# Coulomb and exchange matrices from three-index integrals

**Conventions.** Atomic units are used and all functions are real. The orbital basis has $N$ functions $\chi_m$ (indices $m,n,l,s$). The auxiliary basis has $M$ linearly independent functions $\varphi_P$ (indices $P,Q$). The Coulomb product

$$(f|g)=\iint\frac{f(\mathbf r)\,g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'$$

is taken to be finite for all functions used; inside it, $mn$ stands for $\chi_m\chi_n$ and $P$ for $\varphi_P$. Its kernel has the positive Fourier transform $4\pi/k^2$, so it is a scalar product.

The closed shell has $o$ doubly occupied orthonormal orbitals $\psi_i=\sum_m C_{mi}\chi_m$ (indices $i,j$). With the density matrix of one spin, $D=CC^{\mathsf T}$, and the one-electron matrix $h$, the Fock matrix is $F=h+2J-K$, where

$$J_{mn}=\sum_{ls}(mn|ls)D_{ls},\qquad K_{mn}=\sum_{ls}(ml|ns)D_{ls}.$$

A *cost* is a number of multiply-adds. Arrays are dense, and index symmetry is unused unless stated. Integral evaluation, divisions and square roots are not counted. One *build* of $J$ or of $K$ from four-index integrals therefore costs $N^4$.

## 1. Beside the words "resolution of the identity"

**Problem.** Fit each product $\chi_m\chi_n$ by $\sum_P c_P\varphi_P$ so that the residual $r_{mn}$ has the least Coulomb self-repulsion. What becomes of $(mn|ls)$?

**Solution.** Put $V_{PQ}=(P|Q)$ and $b_P=(P|mn)$. Then

$$(r_{mn}|r_{mn})=(mn|mn)-2c^{\mathsf T}b+c^{\mathsf T}Vc.$$

Linear independence makes $V$ positive definite, so the minimum lies at $c=V^{-1}b$. This condition reads $(P|r_{mn})=0$: every residual is orthogonal to every fitted product.

Write both products in $(mn|ls)$ as fit plus residual. The two cross terms vanish, leaving

$$(mn|ls)=\sum_{PQ}(mn|P)\,(V^{-1})_{PQ}\,(Q|ls)+(r_{mn}|r_{ls}).\tag{1}$$

The resolution-of-the-identity (RI) approximation drops the last term, which is bilinear in the residuals. A tilde marks quantities computed this way. As a matrix in the pairs $mn$ and $ls$, the retained term has rank at most $M$.

## 2. Beside the factor $V^{-1/2}$

**Problem.** Split the retained term into two equal factors. Must the symmetric inverse square root be used, and what does the splitting cost?

**Solution.** Take any square matrix $X$ with $X^{\mathsf T}X=V^{-1}$ and define

$$B^Q_{mn}=\sum_P X_{QP}\,(P|mn),\qquad \widetilde{(mn|ls)}=\sum_Q B^Q_{mn}B^Q_{ls}.\tag{2}$$

Each $B^Q$ is a symmetric $N\times N$ matrix. One choice is $X=V^{-1/2}$. Another is $X=L^{-1}$, with the lower triangular Cholesky factor of $V=LL^{\mathsf T}$. Both give the same fitted integrals, because $X$ enters them through $X^{\mathsf T}X$. The counts below use $L$.

*The factorisation.* Step $k$ of the Cholesky algorithm updates the lower triangle of a block of order $M-k$, with one multiply-add per element:

$$W_V=\sum_{k=1}^{M}\frac{(M-k)(M-k+1)}{2}=\frac{M^3-M}{6}.$$

*The solves.* Applying $L^{-1}$ to one vector by forward substitution takes $Q-1$ multiply-adds in row $Q$, hence $M(M-1)/2$ in all. Forming $B$ takes one such solve for each of the $N^2$ pairs:

$$W_B=\tfrac12M(M-1)N^2.$$

Neither step involves the orbitals, so each is done once for a given geometry and basis.

## 3. Beside "RI-J is cubic"

**Problem.** Build $\tilde J$ without forming $B$ or any four-index array.

**Solution.** Insert the retained term of (1) into $J$ and sum from the right:

$$g_Q=\sum_{ls}(Q|ls)D_{ls},\qquad LL^{\mathsf T}d=g,\qquad \tilde J_{mn}=\sum_P(mn|P)\,d_P.$$

The first and last steps cost $MN^2$ each, and the middle step is two triangular solves. One build costs

$$W_J=2MN^2+M(M-1),\tag{3}$$

after the single factorisation $W_V$. Both indices of $D$ belong to the same three-index factor, so the density collapses to a vector before $V^{-1}$ acts. The cost $W_B$ does not arise.

## 4. Beside the exchange formula

**Problem.** Find the corresponding expression for $\tilde K$, and show where the number of occupied orbitals enters.

**Solution.** With (2), the two matrices are

$$\tilde J=\sum_Q B^Q\,\operatorname{tr}(B^QD),\qquad \tilde K=\sum_Q B^QDB^Q.$$

In $\tilde K$, one index of $D$ belongs to each factor, and two matrix products take the place of the trace. Evaluated as written, they cost $2MN^3$. This exceeds $N^4$ whenever $M>N/2$.

*The second factorisation.* The density matrix $D=CC^{\mathsf T}$ has rank $o$, and $B^QDB^Q=(B^QC)(B^QC)^{\mathsf T}$. Define the half-transformed array, marked by its orbital index, and contract it with itself:

$$B^Q_{mi}=\sum_l B^Q_{ml}C_{li},\qquad \boxed{\tilde K_{mn}=\sum_{Q=1}^{M}\sum_{i=1}^{o}B^Q_{mi}B^Q_{ni}}\tag{4}$$

This is RI-K. No factor 2 appears, because $D$ refers to one spin.

*The count.* The half-transformation produces $MNo$ elements, each a sum of $N$ terms. The contraction produces $N^2$ elements, each a sum of $Mo$ terms. Each step costs $MN^2o$, so

$$W_K=2MN^2o,\qquad \frac{W_K}{W_J}=\frac{o}{1+(M-1)/(2N^2)}.\tag{5}$$

For $M\ll N^2$, one exchange build costs as much as $o$ Coulomb builds.

## 5. Beside the dropped term

**Problem.** At fixed orbitals, find the signs of the errors in the two parts of the two-electron energy $E_2=2\operatorname{tr}(DJ)-\operatorname{tr}(DK)$. What must the auxiliary basis span for each error to vanish?

**Solution.** In orbital indices, $\operatorname{tr}(DJ)=\sum_{ij}(ii|jj)$ and $\operatorname{tr}(DK)=\sum_{ij}(ij|ij)$. The fit is linear, so $\psi_i\psi_j$ has the residual $r_{ij}=\sum_{mn}C_{mi}C_{nj}r_{mn}$. With $r=\sum_i r_{ii}$, equation (1) gives

$$\operatorname{tr}[D(J-\tilde J)]=(r|r)\ge0,\qquad \operatorname{tr}[D(K-\tilde K)]=\sum_{ij}(r_{ij}|r_{ij})\ge0.$$

The fitted Coulomb energy thus lies at or below the unfitted one. The fitted exchange energy, which carries the minus sign, lies at or above its unfitted value.

The Coulomb error vanishes if and only if the auxiliary basis spans the single function $\sum_i\psi_i^2$. The exchange error is a sum of squared norms, and it vanishes if and only if the basis spans all $o(o+1)/2$ products $\psi_i\psi_j$.

## 6. Beside the gain over $N^4$

**Problem.** Find the gain per exchange build. How does it change with the number of atoms $A$ if $N=\nu A$, $M=\mu A$ and $o=\omega A$, with $\nu,\mu,\omega$ fixed?

**Solution.** From (5),

$$G_K=\frac{N^4}{W_K}=\frac{N^2}{2Mo}=\frac{\nu^2}{2\mu\omega}.\tag{6}$$

The number of atoms cancels: $W_K=2\mu\nu^2\omega A^4$ is still quartic, and RI-K changes the prefactor. For a fixed molecule and a fixed ratio $M/N$, the gain grows in proportion to $N$.

By (3), $W_J$ is cubic in $A$. Its gain $G_J=N^4/W_J$ behaves as $\nu^2A/(2\mu)$ for large $A$ and so grows with the molecule.

*The numerical factor.* The scale of the exchange gain is $N^2/(Mo)$, and the factor in front depends on the counting convention. Suppose both routes compute just the $N(N+1)/2$ elements of $K$ with $m\ge n$. The half-transformation is unaffected, so

$$G_K'=\frac{N^3(N+1)/2}{MN^2o+MoN(N+1)/2}=\frac{N^2}{Mo}\,\frac{N+1}{3N+1}.$$

The factor $1/2$ of (6) is replaced by one that tends to $1/3$ for large $N$.

## 7. Beside "formed once"

**Problem.** A self-consistent calculation needs $t$ builds. Include the preparation, and decide whether $L^{-1}$ should act before or after the half-transformation.

**Solution.** The matrix $L^{-1}$ acts on the auxiliary index and $C$ on a basis index, so either order gives (4).

*Early solve.* Form and keep $B$. The total is

$$W_{\rm early}=W_V+W_B+tW_K.$$

The preparation $W_B$ is itself quartic in $A$. Provided $G_K>1$, this total falls below $tN^4$ when

$$t>t_*=\frac{W_V+W_B}{N^4-W_K}.\tag{7}$$

*Late solve.* Half-transform $(P|ml)$ first, then solve for the $No$ pairs $mi$. These solves cost $(o/N)W_B$ and recur in every build, because $C$ changes:

$$W_{\rm late}=W_V+t\left(W_K+\frac{o}{N}W_B\right).$$

The difference is $W_{\rm late}-W_{\rm early}=(to/N-1)W_B$. The late solve is cheaper for $t<N/o$, and the early solve for $t>N/o$.

## 8. The counts for C₆₀ in a triple-zeta basis

**Problem.** Treat neutral C₆₀, with 60 atoms of nuclear charge 6, as a closed shell. Assume a triple-zeta basis of 4 s, 3 p, 2 d and 1 f contracted spherical shells per atom. Assume also 80 auxiliary functions per atom, used for both $J$ and $K$, and 20 builds. Compare the costs in this model.

**Solution.** A shell of angular momentum $\ell$ holds $2\ell+1$ functions, which gives 30 per atom. Hence $N$ = 1800 and $M$ = 4800. Half the electron number is $o$ = 180.

| Step | Needed | Formula | Multiply-adds |
|---|---|---|---|
| Four-index $J$ or $K$ | per build | $N^4$ | 1.05 × 10¹³ |
| RI-J | per build | $2MN^2+M(M-1)$ | 3.11 × 10¹⁰ |
| Exchange as $\sum_QB^QDB^Q$ | per build | $2MN^3$ | 5.60 × 10¹³ |
| RI-K, equation (4) | per build | $2MN^2o$ | 5.60 × 10¹² |
| Cholesky factor of $V$ | once | $(M^3-M)/6$ | 1.84 × 10¹⁰ |
| Forming $B$ | once | $M(M-1)N^2/2$ | 3.73 × 10¹³ |

*Per build.* The scale $N^2/(Mo)$ is 3.75. The exchange gain is $G_K$ = 1.875, or $G_K'$ = 1.25 if one triangle of $K$ is computed. With $D$ left unfactorised, the fitted build would cost 5.33 times as much as the four-index one. The Coulomb gain is $G_J$ = 337, and one RI-K build costs as much as 179.9 RI-J builds, close to $o$.

*Storage.* The array $B$ has $MN^2$ = 1.56 × 10¹⁰ elements, fewer than the four-index array by the factor $N^2/M$ = 675.

*The whole calculation.* Equation (7) gives $t_*$ = 7.62, and the two orders of solving cost the same at $N/o$ = 10 builds. For the assumed 20 builds the early solve is therefore the cheaper order, with 1.49 × 10¹⁴ multiply-adds against 1.87 × 10¹⁴ for the late solve. The four-index route needs 2.10 × 10¹⁴ for each of the two matrices. RI-J needs $W_V+tW_J$ = 6.41 × 10¹¹.

With preparation included, the factorisation reduces the operation count of this C₆₀ model by a factor of 1.41 for exchange and by a factor of 328 for the Coulomb matrix.

The early and late solves are compared with the four-index route through the exchange gain $tN^4/W$, where the total cost $W$ is $W_{\rm early}$ or $W_{\rm late}$, plotted against the number of builds $t$ at fixed $N$ = 1800, $M$ = 4800 and $o$ = 180. The late solve repeats its solves in every build, so its gain stays near 1.1. The early solve must first recover the cost of forming $B$: its gain passes 1 at $t_*$ = 7.62, overtakes that of the late solve at $t=N/o$ = 10, and approaches $G_K$ = 1.875 from below.

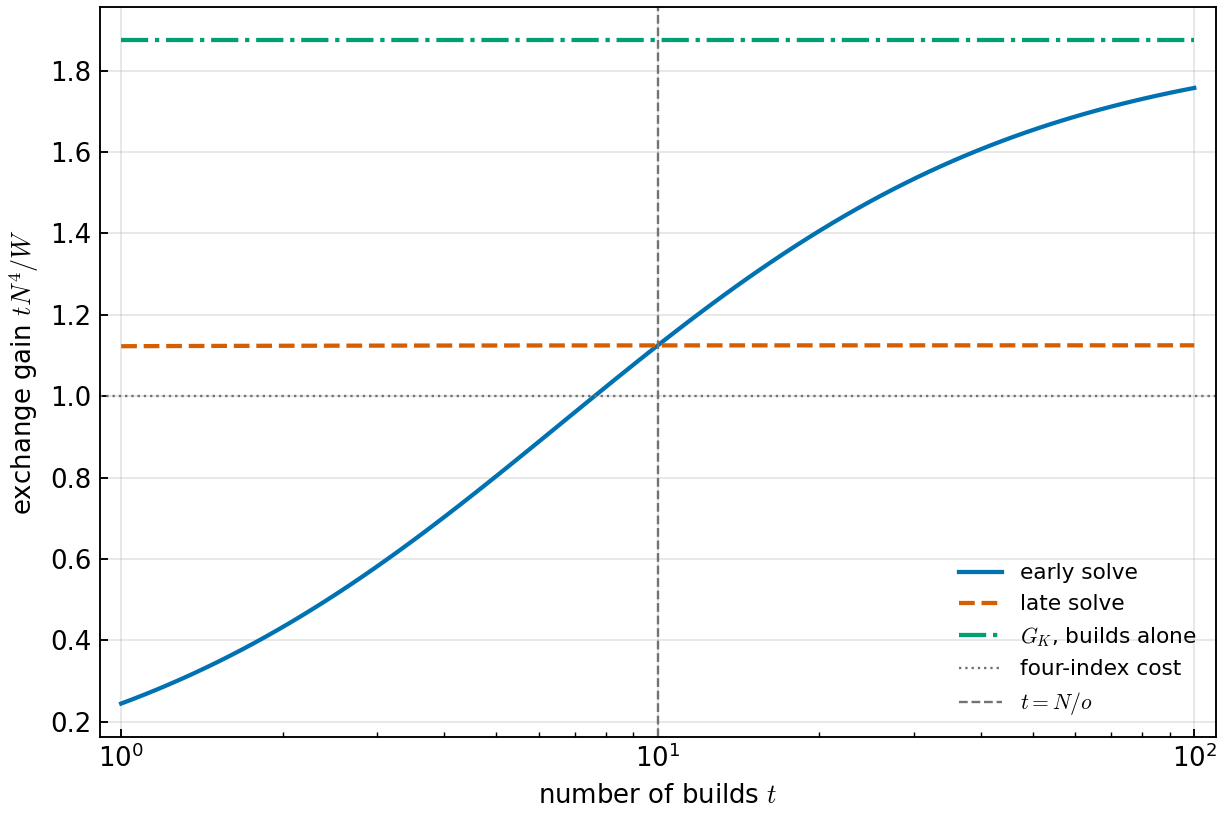

